# Photon-limited thickness bound from Kiessig fringes

**Result.** Poisson counts are recorded over a fixed window of momentum transfer $q$, with mean proportional to $1+V\cos(qd)$. Envelope and visibility are known. In the limit of narrow channels and many fringes, every unbiased estimator $T$ of the thickness $d$ obeys

$$
\operatorname{Var}T\;\ge\;\frac{1}{N_t\,\langle q^2\rangle\left(1-\sqrt{1-V^2}\right)} .
$$

$N_t$ is the total mean count, background included. The average $\langle q^2\rangle$ is weighted by the fringe-averaged counts.

## 1. Premises and conventions

**Momentum transfer.** $q=2k_z$, where $k_z$ is the surface-normal wavevector component inside the film. It is real and known. A round trip through the film adds the phase $qd$.

**Two beams.** The top surface contributes the amplitude $r_1$, the buried interface $r_2e^{iqd}$. Both $r_1$ and $r_2$ are real, known and independent of $d$. Higher-order reflections are left out of the model. Then

$$
|r_1+r_2e^{iqd}|^2=r_1^2+r_2^2+2r_1r_2\cos(qd).
$$

**Counts.** Let $C(q)$ convert reflectivity to mean counts per unit $q$, and let $b(q)$ be the known background per unit $q$. The mean count density is

$$
\lambda(q)=a(q)\,[1+V\cos(qd)],\qquad
a=C(r_1^2+r_2^2)+b,\qquad V=\frac{2Cr_1r_2}{a}.
$$

Further premises:

- $V$ is constant over the window $[q_1,q_2]$, with $0<|V|<1$. Its sign is that of $r_1r_2$.
- $a(q)$ is positive, continuously differentiable and independent of $d$.
- Channel $j$ has centre $q_j$ and width $\delta$. Its count $n_j$ is Poisson with mean $\mu_j=\delta\,\lambda(q_j)$, independent of the other channels.
- $d$ is the sole unknown. $T$ has finite variance and is unbiased for all $d$ in an open interval around the true value.

**Averages.** Define

$$
N=\int_{q_1}^{q_2}a\,dq,\qquad
\langle q^2\rangle=\frac1N\int_{q_1}^{q_2}a\,q^2\,dq .
$$

## 2. Information in Poisson counts

The probability of a record $n=(n_1,n_2,\dots)$ is

$$
P(n;d)=\prod_j\frac{\mu_j^{n_j}e^{-\mu_j}}{n_j!}.
$$

With $\mu_j'=\partial\mu_j/\partial d$, the score is

$$
U=\frac{\partial\ln P}{\partial d}=\sum_j\left(\frac{n_j}{\mu_j}-1\right)\mu_j' .
$$

Since $E[n_j]=\mu_j$, we have $E[U]=0$. Since $\operatorname{Var}n_j=\mu_j$ and the channels are independent,

$$
I\equiv\operatorname{Var}U=\sum_j\frac{\mu_j'^2}{\mu_j^2}\,\mu_j=\sum_j\frac{\mu_j'^2}{\mu_j}.
$$

## 3. From information to variance

Unbiasedness reads $\sum_nT(n)P(n;d)=d$. To differentiate it term by term, take any $\nu_j\ge0$ and apply the Cauchy–Schwarz inequality:

$$
\sum_n|T|\prod_j\frac{\nu_j^{n_j}}{n_j!}
\le\left(\sum_nT^2\prod_j\frac{\mu_j^{n_j}}{n_j!}\right)^{1/2}
\left(\sum_n\prod_j\frac{(\nu_j^2/\mu_j)^{n_j}}{n_j!}\right)^{1/2}<\infty .
$$

The first factor is finite because $T$ has finite variance. The second is a product of exponentials. So the power series in the channel means converges everywhere and may be differentiated term by term. The chain rule gives

$$
1=\sum_nT\,\frac{\partial P}{\partial d}=\sum_nT\,U\,P=E[TU].
$$

Because $E[U]=0$, this is the covariance of $T$ and $U$. Cauchy–Schwarz for covariances yields

$$
1=\operatorname{Cov}(T,U)^2\le\operatorname{Var}T\;\operatorname{Var}U
\quad\Longrightarrow\quad \operatorname{Var}T\ge\frac1I .
$$

This is the Cramér–Rao bound.

## 4. Insert the fringe model

Differentiate the mean:

$$
\mu_j'=-\delta\,a(q_j)\,V q_j\sin(q_jd).
$$

Hence

$$
I=\sum_j\delta\,a(q_j)\,q_j^2\,f(q_jd),\qquad
f(\varphi)=\frac{V^2\sin^2\varphi}{1+V\cos\varphi}.
$$

The summand is continuous in $q$, so the Riemann sum converges for $\delta\to0$:

$$
I\to\int_{q_1}^{q_2}a(q)\,q^2f(qd)\,dq .
$$

In the same limit the total mean count becomes $N_t=\int_{q_1}^{q_2}\lambda\,dq$.

## 5. Average of $f$ over one fringe

Put $s=\sqrt{1-V^2}$. The numerator splits as

$$
V^2\sin^2\varphi=(1-V^2\cos^2\varphi)-(1-V^2).
$$

Divide by $1+V\cos\varphi$:

$$
f(\varphi)=1-V\cos\varphi-\frac{s^2}{1+V\cos\varphi}.
$$

The cosine averages to zero. For the last term substitute $t=\tan(\varphi/2)$, so that $\cos\varphi=(1-t^2)/(1+t^2)$ and $d\varphi=2\,dt/(1+t^2)$:

$$
\frac1{2\pi}\int_{-\pi}^{\pi}\frac{d\varphi}{1+V\cos\varphi}
=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{2\,dt}{(1+V)+(1-V)t^2}
=\frac1{\sqrt{(1+V)(1-V)}}=\frac1s .
$$

Therefore

$$
\bar f=1-\frac{s^2}{s}=1-\sqrt{1-V^2}.
$$

## 6. Many fringes

Let $g=a\,q^2$, and define

$$
F(\varphi)=\int_0^\varphi[f(u)-\bar f]\,du .
$$

The integrand has zero mean over a period, so $F$ has period $2\pi$. The integrand is even, so $F$ is odd. Oddness and periodicity give $F(\pi)=0$.

**Size of $F$.** Since $f\ge0$, for $0\le\varphi\le\pi$

$$
F(\varphi)\ge-\bar f\varphi\ge-\pi\bar f,\qquad
F(\varphi)=-\int_\varphi^\pi(f-\bar f)\,du\le\bar f(\pi-\varphi)\le\pi\bar f .
$$

Oddness and periodicity extend $|F|\le\pi\bar f$ to all phases.

**Remainder.** Because $dF(qd)/dq=d\,[f(qd)-\bar f]$, integration by parts gives

$$
\int_{q_1}^{q_2}g\,f(qd)\,dq=\bar f\int_{q_1}^{q_2}g\,dq+R,\qquad
R=\frac1d\Big[gF(qd)\Big]_{q_1}^{q_2}-\frac1d\int_{q_1}^{q_2}g'F(qd)\,dq .
$$

Relative to the leading term,

$$
\frac{|R|}{\bar f\int g\,dq}\le
\varepsilon\equiv\frac{\pi}{d}\,\frac{g(q_1)+g(q_2)+\int|g'|\,dq}{\int g\,dq}.
$$

The window holds $K=(q_2-q_1)d/2\pi$ fringes. At fixed window and envelope, $\varepsilon\propto1/d\propto1/K$, which vanishes as $K\to\infty$.

**Total count.** The same integration by parts gives

$$
N_t-N=V\int_{q_1}^{q_2}a\cos(qd)\,dq
=\frac Vd\Big[a\sin(qd)\Big]_{q_1}^{q_2}-\frac Vd\int_{q_1}^{q_2}a'\sin(qd)\,dq .
$$

This also falls at least as fast as $1/K$, so $N_t/N\to1$.

**Conclusion.** With $\int g\,dq=N\langle q^2\rangle$,

$$
\frac{I}{N_t\langle q^2\rangle\left(1-\sqrt{1-V^2}\right)}\to1 .
$$

Inserting this leading form of $I$ into $\operatorname{Var}T\ge1/I$ gives the stated bound.

## 7. Two consequences

**Weak fringes.** Multiplying numerator and denominator by $1+s$,

$$
1-\sqrt{1-V^2}=\frac{V^2}{1+\sqrt{1-V^2}}\to\frac{V^2}{2}\qquad(V\to0).
$$

The bound on the standard deviation then scales as $1/(|V|\sqrt{N_t})$ at fixed $\langle q^2\rangle$.

**Background.** Hold the fringe amplitude $m=|V|a$ fixed and raise $a$ by added background, keeping $V$ constant across the window. The fringe-averaged information per unit $q$ is $q^2J$, with

$$
J(a)=a-\sqrt{a^2-m^2},\qquad
\frac{dJ}{da}=1-\frac{a}{\sqrt{a^2-m^2}}<0 .
$$

Background raises $N_t$ but lowers the information, so the variance bound rises.

## 8. Illustration: TaN film on SiO2

Take a TaN film of thickness 50 nm on SiO2. The window starts at $q_1=$ 0.5 nm⁻¹ and spans 16 whole fringes, so it ends at

$$q_2=q_1+\frac{2\pi K}{d},$$

which is 2.51 nm⁻¹ when evaluated in nm⁻¹. The envelope $a$ is assumed flat, the visibility is assumed to be $V=$ 0.5, and the total mean count is $N_t=$ 10⁵. A flat envelope over whole fringes makes the cosine integral zero, so $N_t=N$.

For the flat envelope,

$$
\langle q^2\rangle=\frac{q_2^3-q_1^3}{3(q_2-q_1)} .
$$

This gives $\langle q^2\rangle=$ 2.60 nm⁻². The visibility factor $1-\sqrt{1-V^2}$ is 0.134.

To test the fringe average, the sum of Section 4 is also evaluated for 320 equal channels, and its integral for $\delta\to0$:

| Information used | Lower bound on standard deviation (pm) |
|---|---|
| Fringe-averaged formula | 5.36 |
| Integral over the window | 5.35 |
| Sum over channels | 5.35 |

The integral and the fringe-averaged information differ by 0.29 %, within the limit $\varepsilon$ of 15 % from Section 6. For this model, the photon-limited standard deviation of an unbiased thickness estimate is thus at least 5.35 pm with the stated channels.

The plot below shows the fringe-averaged bound on the standard deviation against the visibility $V$, together with its weak-fringe limit from Section 7, for the same 50 nm film, window, flat envelope and total mean count $N_t=$ 10⁵. The two curves merge at small $V$, where the bound falls as $1/V$. Towards full visibility the fringe-averaged bound drops below the weak-fringe limit, which therefore overstates the smallest attainable standard deviation.

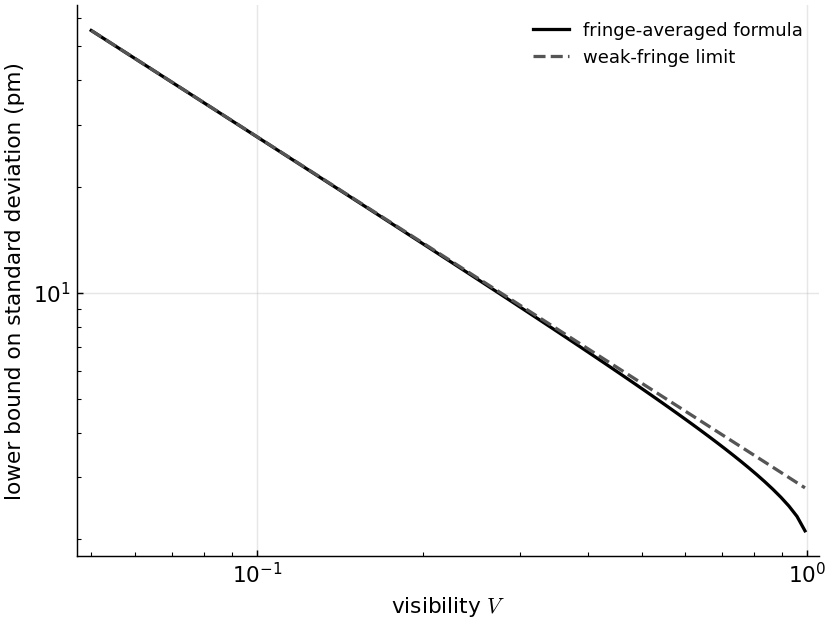

